# Sticking of O₂ in the troughs of a (110) surface when the atoms cannot move

## Question

I am modelling the first oxygen uptake of a cold wiring metal with an fcc (110) face. In my model an O₂ molecule dissociates on two neighbouring empty sites of the same trough, and the two atoms stay where they land. They neither hop nor desorb.

My first attempt was $S/S_0=(1-\theta)^2$, the chance that two randomly chosen sites are both empty. That expression vanishes at $\theta=1$. But a trough can run out of empty pairs while it still has isolated empty sites, so full coverage cannot be the end point.

What is the sticking probability as a function of coverage, and where does uptake stop? I would like to see the result reached along two separate lines of reasoning, because I don't trust my intuition about which neighbours are correlated. I also need to know which premises each line rests on.

## Answer

For a long, initially empty trough,

$$\boxed{\frac{S}{S_0}=(1-\theta)\left[1+\tfrac12\ln(1-\theta)\right],\qquad 0\le\theta\le\theta_J=1-e^{-2}}$$

Sticking stops at the jamming coverage $\theta_J=$ 0.865. The remaining fraction $e^{-2}$ of the sites is empty, but no two of these sites are neighbours.

### Model and conventions

- $\theta$ is the fraction of trough sites occupied by an O atom. One molecule fills two sites.
- A *pair* means two neighbouring sites of one trough. A long trough has one pair per site, apart from its ends.
- An impinging molecule is equally likely to hit any pair. If both sites are empty it sticks with probability $S_0$; otherwise it returns to the gas.
- Call an impact an *attempt* if the molecule would stick on an empty pair. Attempts on each pair form a Poisson process of rate $k$, independent of the other pairs.
- Atoms are immobile and do not desorb, and atoms on nearby sites do not change $S_0$.

Let $E_n$ be the probability that $n$ given consecutive sites are all empty. Then

$$1-\theta=E_1,\qquad \frac{S}{S_0}=E_2 .$$

The problem is to express $E_2$ through $E_1$. Both derivations use the variable

$$u=1-e^{-kt},$$

which is the probability that a given pair has received at least one attempt by time $t$. It runs from 0 to 1.

### Derivation 1: rate equations for empty strings

Take a string of $n$ empty sites. A molecule can destroy it in two ways.

1. It lands on one of the $n-1$ pairs inside the string. Both sites are empty by assumption, so the loss rate is $k(n-1)E_n$.
2. It lands across one end, on the last site of the string and the next site outside. The outside site must be empty too, which requires $n+1$ empty sites. The two ends give a loss rate $2kE_{n+1}$.

Without desorption or motion, no process creates an empty string. Hence

$$\frac{dE_n}{dt}=-k(n-1)E_n-2kE_{n+1},\qquad E_n(0)=1 .$$

Each equation contains the next unknown, so the set must be solved as a whole. Remove the first loss term by writing

$$E_n=(1-u)^{n-1}q_n .$$

Since $1-u=e^{-kt}$, differentiation of the prefactor gives $-k(n-1)E_n$, which cancels the same term on the right. What is left is

$$(1-u)^{n-1}\frac{dq_n}{dt}=-2k(1-u)^n q_{n+1}.$$

With $du/dt=k(1-u)$ this becomes

$$\frac{dq_n}{du}=-2q_{n+1},\qquad q_n(0)=1 .$$

Repeated differentiation gives $d^jq_n/du^j=(-2)^jq_{n+j}$, so the $j$-th derivative at $u=0$ is $(-2)^j$. Taylor's theorem with $M$ terms then reads

$$q_n(u)=\sum_{j=0}^{M-1}\frac{(-2u)^j}{j!}+\frac{(-2u)^M}{M!}\,q_{n+M}(\xi),\qquad 0\le\xi\le u .$$

The remainder has to vanish as $M$ grows. Because $E_n$ is a probability, $0\le q_n(\xi)\le(1-\xi)^{-(n-1)}$, and therefore

$$|\text{remainder}|\le\frac{1}{(1-u)^{n-1}}\,\frac{1}{M!}\left(\frac{2u}{1-u}\right)^M .$$

For any fixed $u<1$ the factorial drives this bound to zero. The series is thus the exponential, the same for every $n$:

$$q_n=e^{-2u},\qquad E_n=(1-u)^{n-1}e^{-2u}.$$

The first two members are

$$1-\theta=e^{-2u},\qquad \frac{S}{S_0}=(1-u)e^{-2u}.$$

The first gives $u=-\tfrac12\ln(1-\theta)$. Inserting this in the second yields the boxed formula. As $t\to\infty$, $u\to1$ and $\theta\to1-e^{-2}$.

### Derivation 2: the order of first attempts

This route uses no rate equation. It asks which molecule came first.

**Labels.** For each pair, the first attempt decides its fate. If that attempt succeeds, the pair is full. If it fails, at least one site was already occupied and remains so. Later attempts on that pair therefore change nothing.

Let the first attempt on pair $b$ occur at time $t_b$, and give the pair the label $u_b=1-e^{-kt_b}$. Since $t_b$ has the distribution function $1-e^{-kt}$, the labels are independent and uniform between 0 and 1. The state at time $t$ is decided by the labels below $u$.

**The end of a half-row.** Consider sites $1,2,3,\dots$ with nothing to the left of site 1. Pair $j$ consists of sites $j$ and $j+1$. What is the probability that site 1 is still empty at level $u$?

Starting from the end, follow the labels as long as they descend:

$$u>u_1>u_2>\dots>u_m,\qquad u_{m+1}>u_m .$$

If $u_1>u$, set $m=0$; site 1 has received no attempt and is empty. For $m\ge1$, work back from the earliest attempt in this run:

- Pair $m$ is attempted before both of its neighbouring pairs (or before its one neighbour, if $m=1$). Both its sites are empty, so the molecule sticks.
- Pair $m-1$ then finds site $m$ occupied, so its attempt fails.
- Pair $m-2$ finds site $m-1$ empty, because pair $m-1$ failed and no other pair besides $m-2$ itself contains that site. Its left site is empty too, since the pair on that side, if there is one, comes later. The molecule sticks.

Success and failure alternate down to pair 1. Pair 1 is filled if $m$ is odd, and site 1 is empty if $m$ is even.

**Counting the runs.** A run has length at least $m$ if the first $m$ labels all lie below $u$ and are in descending order. The first condition has probability $u^m$. Given that, each of the $m!$ orders is equally likely. Hence

$$P(\text{length}\ge m)=\frac{u^m}{m!}.$$

This tends to zero with growing $m$, so a run is finite with probability 1. The probability of an even length is

$$\sum_{j=0}^{\infty}\left[\frac{u^{2j}}{(2j)!}-\frac{u^{2j+1}}{(2j+1)!}\right]=\sum_{m=0}^{\infty}\frac{(-u)^m}{m!}=e^{-u}.$$

So the end site of a half-row is empty with probability $e^{-u}$.

**A pair in the full row.** Pick any pair. Until its first attempt, no molecule has landed across it, so the half-row on its left and the half-row on its right fill independently. Each of its two sites is the end of one half-row. If the pair's own label is $v$, both sites are empty at that moment with probability $e^{-v}\cdot e^{-v}=e^{-2v}$.

**Coverage.** A site belongs to two pairs, and it can be filled through one or the other, but not both. By level $u$ each pair has been filled with probability $\int_0^u e^{-2v}\,dv$. Therefore

$$\theta=2\int_0^u e^{-2v}\,dv=1-e^{-2u}.$$

**Empty pairs.** A pair is empty at level $u$ if it has had no attempt, with probability $1-u$, and both half-row ends are empty, with probability $e^{-2u}$. A pair that has had an attempt cannot be empty, as shown above. Thus

$$\frac{S}{S_0}=(1-u)e^{-2u}.$$

Eliminating $u$ with $u=-\tfrac12\ln(1-\theta)$ gives the boxed formula again, and $u=1$ gives the jamming coverage.

### Where $(1-\theta)^2$ goes wrong

Given that one site is empty, its neighbour is empty with probability

$$\frac{E_2}{E_1}=1-u=1+\tfrac12\ln(1-\theta),$$

whereas your first attempt takes this to be $1-\theta$. The difference is visible at the very start. The first molecule fills two sites and removes three pairs: its own and the two that overlap it. The initial slope of $S/S_0$ is therefore $-3/2$, in agreement with the derivative of the boxed formula at $\theta=0$. The squared expression has slope $-2$.

To compare the two expressions at all coverages, put $x=1-\theta$ and divide their difference by $x$:

$$f(x)=1+\tfrac12\ln x-x .$$

Since $f''=-1/(2x^2)<0$, this function has at most two zeros. One is $x=1$, the clean surface. The other corresponds to $\theta=$ 0.797. Between these coverages the row sticks better than the squared expression says; beyond the second one it sticks worse, and it reaches zero at $\theta_J$.

How far is the squared expression from the sticking probability of the immobile row? Both are plotted against $\theta$ from the clean surface to the jamming coverage, and neither contains any further parameter. The curve of the row lies above the squared expression up to the marked crossing, then drops below it and reaches zero at the right-hand edge, where the squared expression still gives 0.0183.

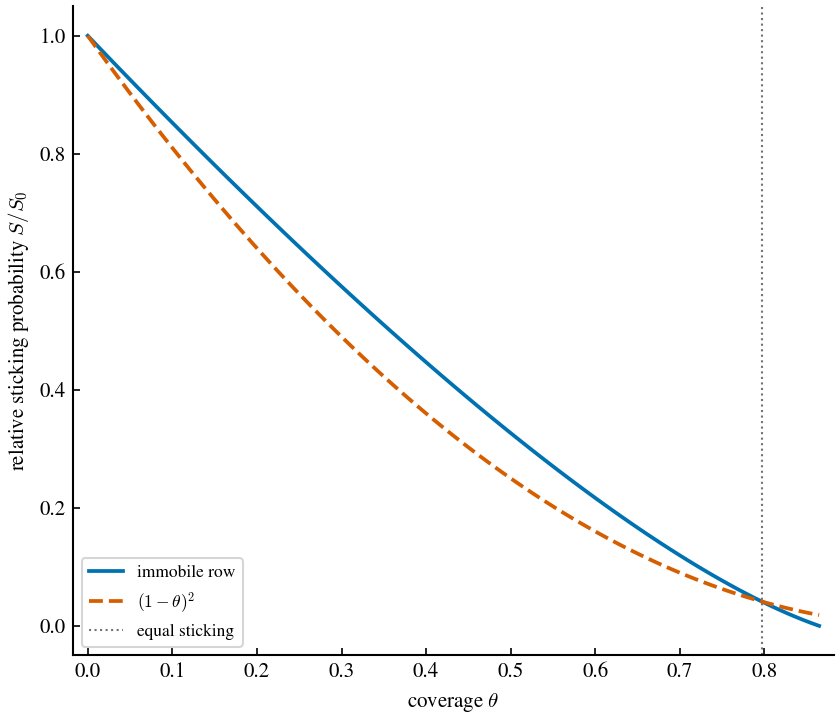

### Uptake time in a model trough

Each molecule adds two atoms, so $d\theta/dt=2kE_2$. At constant $k$, the relation $1-\theta=e^{-2u}$ gives the time directly:

$$t=-\frac1k\ln\left[1+\tfrac12\ln(1-\theta)\right].$$

For the rate, take an ideal gas at pressure $p$ and temperature $T$, with molecular mass $m$. The impingement flux is $F=p/\sqrt{2\pi mk_BT}$. An unreconstructed fcc (110) face has a surface cell with sides $a$ and $a/\sqrt2$. With one trough site per cell, an assumption of this model, the site density is $n_s=\sqrt2/a^2$. There is one pair per site, so

$$k=\frac{S_0F}{n_s}.$$

Take O₂ with a mass of 32 amu at 10⁻⁶ Pa and 300 K. Let the model metal have an assumed lattice parameter of 0.36 nm and an assumed clean-surface sticking probability of 0.5. Then $F=$ 2.69 × 10¹⁶ m⁻² s⁻¹ and $1/k=$ 812 s. The model gives:

| $\theta$ | $S/S_0$, immobile row | $(1-\theta)^2$ | time to reach $\theta$ (s) |
|---|---|---|---|
| 0.2 | 0.711 | 0.640 | 96.0 |
| 0.4 | 0.447 | 0.360 | 239 |
| 0.6 | 0.217 | 0.160 | 497 |
| 0.8 | 0.0391 | 0.0400 | 1330 |

The first three columns do not depend on the assumed lattice parameter or on $S_0$. The times do.

The approach to jamming follows from $1-u=e^{-kt}$:

$$\theta_J-\theta=e^{-2}\left[\exp\left(2e^{-kt}\right)-1\right]\;\longrightarrow\;2e^{-2}e^{-kt}\qquad(kt\to\infty).$$

The missing coverage thus decays exponentially at late times, with time constant $1/k$.

### What each route assumes

**Both routes** use the model stated at the top: an empty start, equally likely pairs, no motion, no desorption, no influence of neighbours on $S_0$, and no second chance for a molecule that hits an occupied site. A pressure that varies in time is allowed. Replace $kt$ by $\int k\,dt$ in the definition of $u$; the relation between $S$ and $\theta$ is unchanged, though the time formula above is not.

**Derivation 1** also assumes:

- *Translation invariance.* One number $E_n$ describes every string of length $n$, so the ends of the trough are left out.
- *Arrivals without memory.* The loss rate depends on the present occupation and not on when earlier attempts were made.

It does not assume that the two sides of an empty pair are independent. The constant ratio $E_{n+1}/E_n=1-u$ comes out of the solution.

**Derivation 2** also assumes:

- *Independent first attempts with one common continuous distribution.* This makes all orders of the labels equally likely and excludes ties. For the coverage and the fraction of empty pairs as functions of $u$, the distribution need not be exponential.
- *A new molecule chooses its pair without regard to the past.* This turns the fraction of empty pairs into a sticking probability. Poisson arrivals satisfy it.
- *A single path away from each site.* The alternating argument needs a row in which a half-row continues in one direction, without branches.

The second route also shows what "long" means. If a half-row contains $r$ pairs, runs longer than $r$ do not exist, and its end site is empty with probability

$$T_r(u)=\sum_{m=0}^{r}\frac{(-u)^m}{m!}.$$

The terms alternate in sign and do not grow in size for $0\le u\le1$, so $T_r$ differs from $e^{-u}$ by at most $1/(r+1)!$. For a pair with eight further pairs on each side, the probability of being empty is $(1-u)T_8^2$. Both factors $T_8$ and $e^{-u}$ lie between 0 and 1, so this differs from the long-row value by at most $2/9!=$ 5.51 × 10⁻⁶. The boxed formula therefore describes a trough in which the sites near the ends are a vanishing fraction of the total.